Student: You claim that, for a given ion and target mass, two binding energies fix the ion energy window of ideal atomic layer etching, and that the ratio of its edges is the same for any ion. What does "ideal" mean here?

Lecturer: One cycle has two steps. The first modifies a surface layer of finite thickness. The second removes it with ions. Let D be the thickness removed per full cycle, α the thickness removed by the modification step alone, and β the thickness removed by the ion step alone. The synergy is

S = (D − α − β)/D, for D > 0.

I call the cycle ideal if D > 0 and S = 1.

Student: So S = 1 demands α + β = 0. Since neither thickness is negative, both must vanish. What do you assume about them?

Lecturer: Five premises.

1. The modification step alone removes nothing: α = 0.
2. An atom leaves the surface over a planar barrier, the surface binding energy U. It is U_mod in the modified layer and U_O in the original solid, with 0 < U_mod < U_O.
3. Ions of mass m arrive along the surface normal with one kinetic energy E.
4. Sputtering has a sharp threshold E_th(U): no removal for E ≤ E_th, some removal for E > E_th.
5. Both layers enter the threshold formula with the same target mass M.

Student: Then let me find the window. To have D > 0, the ions must remove something. If E_th grows with U, the modified layer has the lower threshold, so the condition is E > E_th(U_mod).

Lecturer: Yes. And β = 0?

Student: Without the modification step the ions meet the original solid. They remove nothing if E ≤ E_th(U_O). So the window is

E_th(U_mod) < E ≤ E_th(U_O).

Lecturer: The upper edge also makes the removal step self-limiting. Once the modified layer is gone, the ions face the barrier U_O, and removal stops. What remains is to show how E_th depends on U.

Student: Why not simply ask when a collision transfers the energy U?

Lecturer: Let us work out that transfer first. Take a head-on elastic collision with a free atom at rest. The ion has velocity v before and v′ after, and the atom acquires w. Momentum and energy conservation give

m(v − v′) = M w,
m(v² − v′²) = M w².

Since w ≠ 0, dividing the second line by the first gives v + v′ = w. Putting this into the first line yields

v′ = v (m − M)/(m + M),
w = 2 m v/(m + M).

The fraction of the ion's energy passed to the atom is

g = M w²/(m v²) = 4mM/(m + M)²,

and the fraction kept by the ion is

1 − g = v′²/v² = (m − M)²/(m + M)².

Student: Then the threshold should be U/g. The atom receives gE, and it needs U.

Lecturer: In which direction does the atom move?

Student: w has the sign of v, so it moves inward. It has the energy, but it is heading into the solid.

Lecturer: So we need an outward blow. For light ions the model admits this path: the ion passes the surface, is reversed by one head-on collision with a deeper atom, and then strikes a surface atom head-on from below. The atoms are free during the collisions, and the barrier U acts afterwards. For m < M the velocity v′ is opposite to v, so the reversal does occur.

Student: After the reversal the ion has (1 − g)E. The second collision involves the same two masses, so it passes on the fraction g of that. The surface atom moves outward with g(1 − g)E. Setting this equal to U gives

E_th = U/[g(1 − g)].

Lecturer: That is the light-ion branch of the Bohdansky threshold.

Student: But try it on an ion as heavy as the target atom. Then g = 1, and the threshold diverges.

Lecturer: Because the ion stops dead in the first collision: v′ = 0. For m > M it is worse for this path, since v′ keeps the sign of v and the ion continues inward. A head-on collision then produces no reversal, so the derivation has lost its premise.

Student: So what do you use for heavier ions?

Lecturer: The heavy-ion branch of the Bohdansky law. With x = m/M, I adopt the convention

E_th = U/[g(1 − g)] for x < 1/5,
E_th = 8 U x^(2/5) for x ≥ 1/5.

The coefficient 8, the exponent 2/5 and the changeover at 1/5 are premises here. I have derived the first line from its collision path. I have not derived the second.

Student: Then your "any ion" claim rests on a formula you have not derived.

Lecturer: It rests on one property of that formula, and you can read it off. Write both branches as

E_th(U) = K(x) U,

where

K(x) = (1 + x)⁴/[4x(1 − x)²] for x < 1/5,
K(x) = 8 x^(2/5) for x ≥ 1/5.

The first expression follows from g = 4x/(1 + x)² and 1 − g = (1 − x)²/(1 + x)². In both branches K is positive and does not contain U.

Student: So E_th does grow with U, as I needed earlier. The edges are K U_mod and K U_O. Their ratio is

E_th(U_O)/E_th(U_mod) = U_O/U_mod.

But what if one layer falls in the light branch and the other in the heavy one?

Lecturer: Premise 5 rules that out. The same ion and the same M give one x, hence one branch and one K. The factor cancels even for an ion right at the changeover.

Student: Does it follow that all ions have the same window?

Lecturer: No. The ratio is common to them, but the width is

ΔE = K(x) (U_O − U_mod),

and K depends on the ion.

Student: Then a heavier ion gives a wider window?

Lecturer: Within the heavy branch, yes, because x^(2/5) increases with x. At fixed M, doubling the ion mass multiplies both edges and the width by 2^(2/5) = 1.32. In the light branch, look at

g(1 − g) = 1/4 − (g − 1/2)².

Student: Its largest value is 1/4, at g = 1/2. That means (1 + x)² = 8x, or x² − 6x + 1 = 0. The root below 1 is x = 3 − 2√2 = 0.172, which lies in the light branch. There K = 4.

Lecturer: And the heavy branch starts at K = 8 (1/5)^(2/5) = 4.20 and rises from there. So 4 is the smallest K in either branch, and the window is never narrower than 4(U_O − U_mod) under these premises.

Student: I still object to premise 5. Chlorination adds chlorine atoms, so why should the modified layer keep its mean mass?

Lecturer: It is an approximation, and we can see what it does. Give the layers separate masses M_mod and M_O, each used throughout its own threshold formula. Then

E_th(U_O)/E_th(U_mod) = (U_O/U_mod) K(m/M_O)/K(m/M_mod).

If both mass ratios lie in the heavy branch, this becomes

(U_O/U_mod) (M_mod/M_O)^(2/5).

Student: The ion mass still cancels! Then "any ion" survives without premise 5.

Lecturer: Check the light branch before you conclude that. For x → 0, K approaches 1/(4x).

Student: Then K(m/M_O)/K(m/M_mod) approaches M_O/M_mod, and the edge ratio approaches

(U_O/U_mod) (M_O/M_mod).

That is the opposite trend. If the modified layer has the smaller mean mass, the ratio is raised for very light ions and lowered for heavy ones.

Lecturer: So with unequal masses the ratio depends on the ion. Equal masses make both correction factors 1, and the result for any ion returns.

Student: Let me see numbers. Take krypton ions on chlorinated GaAs.

Lecturer: We treat a model of that surface. The atomic masses are 83.798 amu for krypton, 69.723 amu for gallium and 74.922 amu for arsenic. With equal numbers of gallium and arsenic atoms, the mean target mass is

M = (M_Ga + M_As)/2 = 72.32 amu.

By premise 5 we use it for the chlorinated layer too. For the binding energies I take assumed values: U_mod = 1.2 eV and U_O = 3 eV.

Student: The mass ratio is x = 1.16. That is above 1/5, so the heavy branch applies, and

K = 8 x^(2/5) = 8.49.

The lower edge is

E_th(U_mod) = K U_mod = 10.2 eV,

and the upper edge is

E_th(U_O) = K U_O = 25.5 eV.

Lecturer: Now test the ratio and the width.

The plot below shows both edges against the mass ratio x, with U_mod = 1.2 eV and U_O = 3 eV held fixed and the same M for both layers. On the logarithmic energy axis the vertical distance between the curves is the same for every ion, although the edges themselves move with x. The small step at x = 1/5 is the changeover between the two branches.

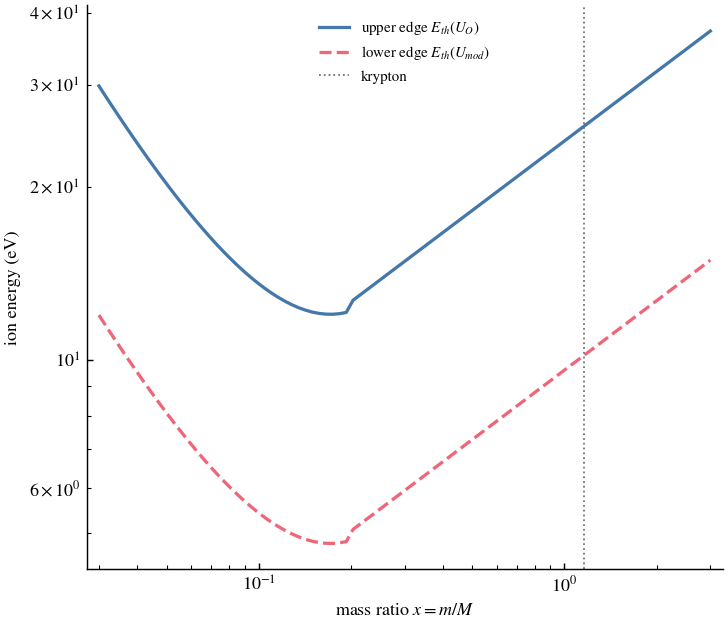

Student: The ratio of the edges is 2.50, equal to U_O/U_mod. The width is 15.3 eV. But premise 3 gives every ion the same energy. Suppose I aim at 18 eV and the energies spread symmetrically about it?

Lecturer: Then no ion energy may exceed the upper edge, and some must exceed the lower one. Your aim lies 7.82 eV above the lower edge and 7.46 eV below the upper one. With a symmetric spread about this aim, some ions exceed the lower edge in any case, so the distance to the upper edge limits the spread.

Student: So the energies may deviate from my aim by at most 7.46 eV either way, or some ions will sputter the original solid and β will no longer vanish.

Lecturer: Yes, and these energies belong to the model, because they scale with the two assumed binding energies. For this model surface, the ideal krypton window runs from 10.2 eV to 25.5 eV.